Dear colleague,

Here is a **wrong** calculation of the Ca 3p photoelectron distribution in unpolarised or circular light, followed by its repair. The slip is to use $\beta$ about the beam axis, where the coefficient is $-\beta/2$.

## Premises

Take nonrelativistic electric-dipole ionisation of a filled subshell $nl$ in a central field, with neither the electron spin nor the state of the ion observed. Write $I=(4\pi/\sigma)\,d\sigma/d\Omega$, so that isotropic emission has $I=1$. For linear polarisation, with $\theta$ the angle between the emission direction $\mathbf n$ and the **electric field**,

$$I=1+\beta P_2(\cos\theta),\qquad P_2(u)=\tfrac12(3u^2-1).\tag{1}$$

Requiring $I\ge0$ at $\theta=0$ and $\pi/2$ gives $-1\le\beta\le2$. Under these premises the Cooper–Zare formula reads

$$\beta=\frac{l(l-1)R_-^2+(l+1)(l+2)R_+^2-6l(l+1)R_+R_-\cos\Delta}{(2l+1)\,[\,lR_-^2+(l+1)R_+^2\,]}.\tag{2}$$

Here $R_\pm$ are the radial dipole integrals to the real, energy-normalised continuum waves $l'=l\pm1$, and $\Delta=\delta_+-\delta_-$. The phases include the Coulomb phase: at wave number $k$ and large $r$, the reduced radial functions are positive multiples of $\sin[kr-l'\pi/2+(ka_0)^{-1}\ln 2kr+\delta_\pm]$, with $a_0$ the Bohr radius.

For a p subshell, with $x=R_+/R_-$,

$$\beta=\frac{2x^2-4x\cos\Delta}{1+2x^2}.\tag{3}$$

The Cooper minimum is the photoelectron energy $E_C$ at which $R_+$ changes sign. To model Ca 3p there, I assume a constant $R_-$, a ratio $x=(E-E_C)/w$ with an assumed scale $w$ of 10 eV, and an assumed constant $\Delta$ of 30°. The model is taken to hold in a window above threshold containing all the energies quoted. Every number below belongs to this model, and none is a measured property of calcium.

## The wrong attempt

Let the beam run along $z$, and let $\Theta$ be the angle between $\mathbf n$ and the **beam**.

1. Unpolarised and circular light are symmetric under rotation about $z$, so the distribution is independent of azimuth.
2. A dipole distribution with this symmetry has the form $I=1+A\,P_2(\cos\Theta)$.
3. Since $\beta$ is a property of the atom, put $A=\beta$.

The outcome is

$$I_{\rm wrong}=1+\beta P_2(\cos\Theta).\qquad\textbf{(wrong)}\tag{4}$$

At 10.0 eV below the minimum, Eq. (3) gives $\beta$ = 1.82. Equation (4) then predicts $I$ = 2.82 along the beam and 0.09 at right angles to it: the electrons would leave mainly along the beam axis.

## The symptom

An electron emitted along the beam moves perpendicular to the electric field, whichever way that field points in the transverse plane. Equation (1) therefore gives it $I=1-\beta/2$ for every linear polarisation. Unpolarised light is an incoherent mixture of two such polarisations, so it must give the same value, 0.09 at our energy. Equation (4) gives 2.82. The average of two equal numbers cannot differ from them.

An s subshell makes the contradiction plainer. For $l=0$, Eq. (2) gives $\beta=2$, and Eq. (4) puts a maximum, $I=3$, on the beam axis. Yet circular light takes an s electron to a p wave with $m=\pm1$, whose amplitude is proportional to $\sin\Theta$ and vanishes on that axis.

## The faulty line

It is line 3. The parameter $\beta$ does belong to the atom, but Eq. (1) defines it as the coefficient of $P_2$ about the electric field. Line 3 carries that coefficient to an axis perpendicular to the field without transforming it. Lines 1 and 2 survive, as the derivation now shows.

## The mended derivation

Let $\mathbf e$ be the unit polarisation vector, which may be complex. The amplitude is linear in $\mathbf e$, so the yield summed over the subshell is a Hermitian form $\sum_{ij}e_i^*T_{ij}e_j$. A filled subshell is spherical, so $T_{ij}$ is a combination of $\delta_{ij}$, $n_in_j$ and $\epsilon_{ijk}n_k$. Inversion symmetry requires $T(-\mathbf n)=T(\mathbf n)$ and removes the last term. Matching the other two to Eq. (1) for real $\mathbf e$ gives

$$I=1+\frac{\beta}{2}\left(3|\mathbf e\cdot\mathbf n|^2-1\right).\tag{5}$$

For 3p we can also build this from the amplitudes. Take three real orbitals with angular factors $\mathbf a\cdot\hat{\mathbf r}$, where $\mathbf a$ runs over the Cartesian unit vectors. The dipole operator produces $(\mathbf e\cdot\hat{\mathbf r})(\mathbf a\cdot\hat{\mathbf r})$, whose s part is $\mathbf e\cdot\mathbf a/3$ and whose remainder is a d wave. Each part is evaluated at $\hat{\mathbf r}=\mathbf n$ and multiplied by its radial integral and by $(-i)^{l'}e^{i\delta_\pm}$. With $S=R_-e^{i\delta_-}$ and $D=R_+e^{i\delta_+}$, the three amplitudes are proportional to the components of

$$\mathbf f=(S+D)\,\mathbf e-3D\,(\mathbf e\cdot\mathbf n)\,\mathbf n,$$

and

$$|\mathbf f|^2=|S+D|^2+\left(3R_+^2-6R_+R_-\cos\Delta\right)|\mathbf e\cdot\mathbf n|^2.$$

The mean of $|\mathbf e\cdot\mathbf n|^2$ over directions is $1/3$, so the mean of $|\mathbf f|^2$ is $R_-^2+2R_+^2$. Dividing by it yields Eq. (5), with $\beta$ as in Eq. (3).

For circular light, $\mathbf e=(\hat{\mathbf x}\pm i\hat{\mathbf y})/\sqrt2$ and

$$|\mathbf e\cdot\mathbf n|^2=\tfrac12(n_x^2+n_y^2)=\tfrac12\sin^2\Theta .$$

For unpolarised light, averaging over $\mathbf e=\hat{\mathbf x}$ and $\hat{\mathbf y}$ gives the same expression. Since $\tfrac32\sin^2\Theta-1=-P_2(\cos\Theta)$, Eq. (5) becomes, for either helicity and for unpolarised light,

$$\boxed{\frac{d\sigma}{d\Omega}=\frac{\sigma}{4\pi}\left[1-\frac{\beta}{2}P_2(\cos\Theta)\right]}\tag{6}$$

Along the beam this gives $I=1-\beta/2$, and for an s subshell it gives $I=\tfrac32\sin^2\Theta$. Both contradictions are gone.

The plot below compares Eqs. (4) and (6) as functions of $\Theta$ at 10.0 eV below the Cooper minimum, where the model gives $\beta$ = 1.82. The correct distribution peaks at right angles to the beam, with $I$ = 1.46, and falls to 0.09 along it, just where the wrong one has its maximum of 2.82. The curves cross at the isotropic value $I=1$, at the magic angle and its supplement, where $P_2(\cos\Theta)$ vanishes.

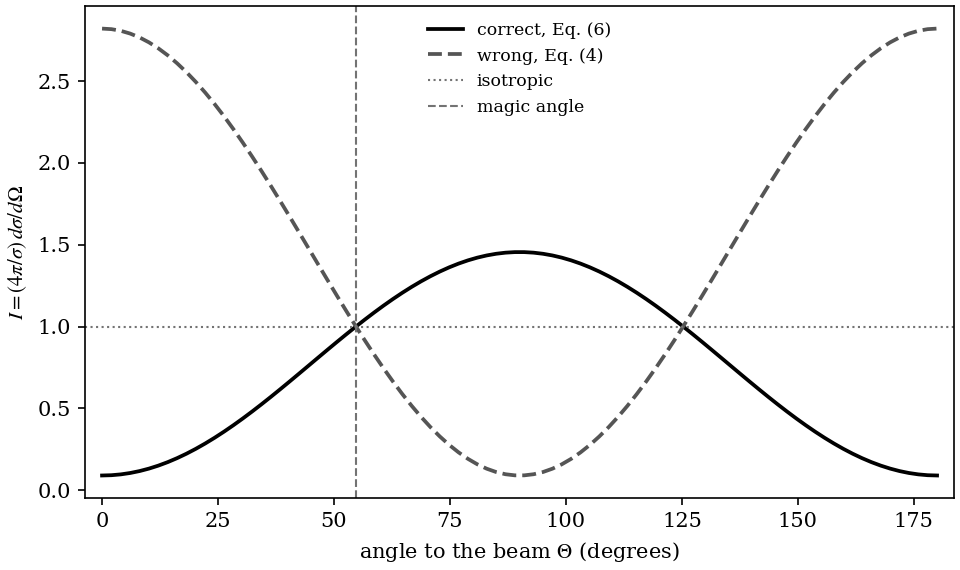

## The size of the error

Subtracting the correct distribution from the wrong one,

$$I_{\rm wrong}-I=\tfrac32\,\beta P_2(\cos\Theta).$$

This difference integrates to zero over the sphere, so your total cross section cannot reveal the slip. It vanishes at the magic angle, $\Theta$ = 54.7°, and wherever $\beta=0$. By Eq. (3), that happens at the Cooper minimum itself, where the s wave is all that remains, and again at $x=2\cos\Delta$, which is 17.3 eV above it.

For a detector perpendicular to the beam, the correct signal is $1+\beta/4$ and the wrong one is $1-\beta/2$. The relative error there is $-3\beta/(4+\beta)$, listed in the last column.

| $E-E_C$ (eV) | $\beta$ | $I(0)$, wrong | $I(0)$, correct | $I(\pi/2)$, wrong | $I(\pi/2)$, correct | Error at $\pi/2$ (%) |
|---|---|---|---|---|---|---|
| -10.0 | 1.82 | 2.82 | 0.09 | 0.09 | 1.46 | -93.9 |
| -5.0 | 1.49 | 2.49 | 0.26 | 0.26 | 1.37 | -81.3 |
| 0 | 0 | 1 | 1 | 1 | 1 | 0 |
| 5.0 | -0.82 | 0.18 | 1.41 | 1.41 | 0.79 | 77.5 |
| 10.0 | -0.49 | 0.51 | 1.24 | 1.24 | 0.88 | 41.7 |
| 20.0 | 0.12 | 1.12 | 0.94 | 0.94 | 1.03 | -8.7 |

The relative error falls monotonically with $\beta$, so its extremes are those of $\beta$. Written as a quadratic in $x$, Eq. (3) has real roots when $\beta^2-\beta-2\cos^2\Delta\le0$. The extremes are therefore

$$\beta=\tfrac12\left(1\pm\sqrt{1+8\cos^2\Delta}\right),\qquad x=\frac{\cos\Delta}{1-\beta}.$$

The maximum, 1.82, lies 10.5 eV below $E_C$, and the minimum, -0.82, lies 4.8 eV above it. If you converted the perpendicular signal into $\sigma$ with Eq. (4) and the true $\beta$, you would obtain the true cross section times $(4+\beta)/(4-2\beta)$. That factor is 16.4 at the first energy and 0.563 at the second.

If instead you fitted Eq. (4) to a full angular distribution, the fit would succeed and return $\beta_{\rm fit}=-\beta/2$. This lies between $-1$ and $1/2$, inside the allowed range, so the bounds on $\beta$ would give no warning. The curve through the Cooper minimum would be inverted and halved: its slope at $E_C$ would be 0.173 per eV, in place of the model's $-4\cos\Delta/w$ = −0.346 per eV. To recover $\beta$ from such a fit, multiply the fitted coefficient by $-2$.

Yours,

your colleague in theory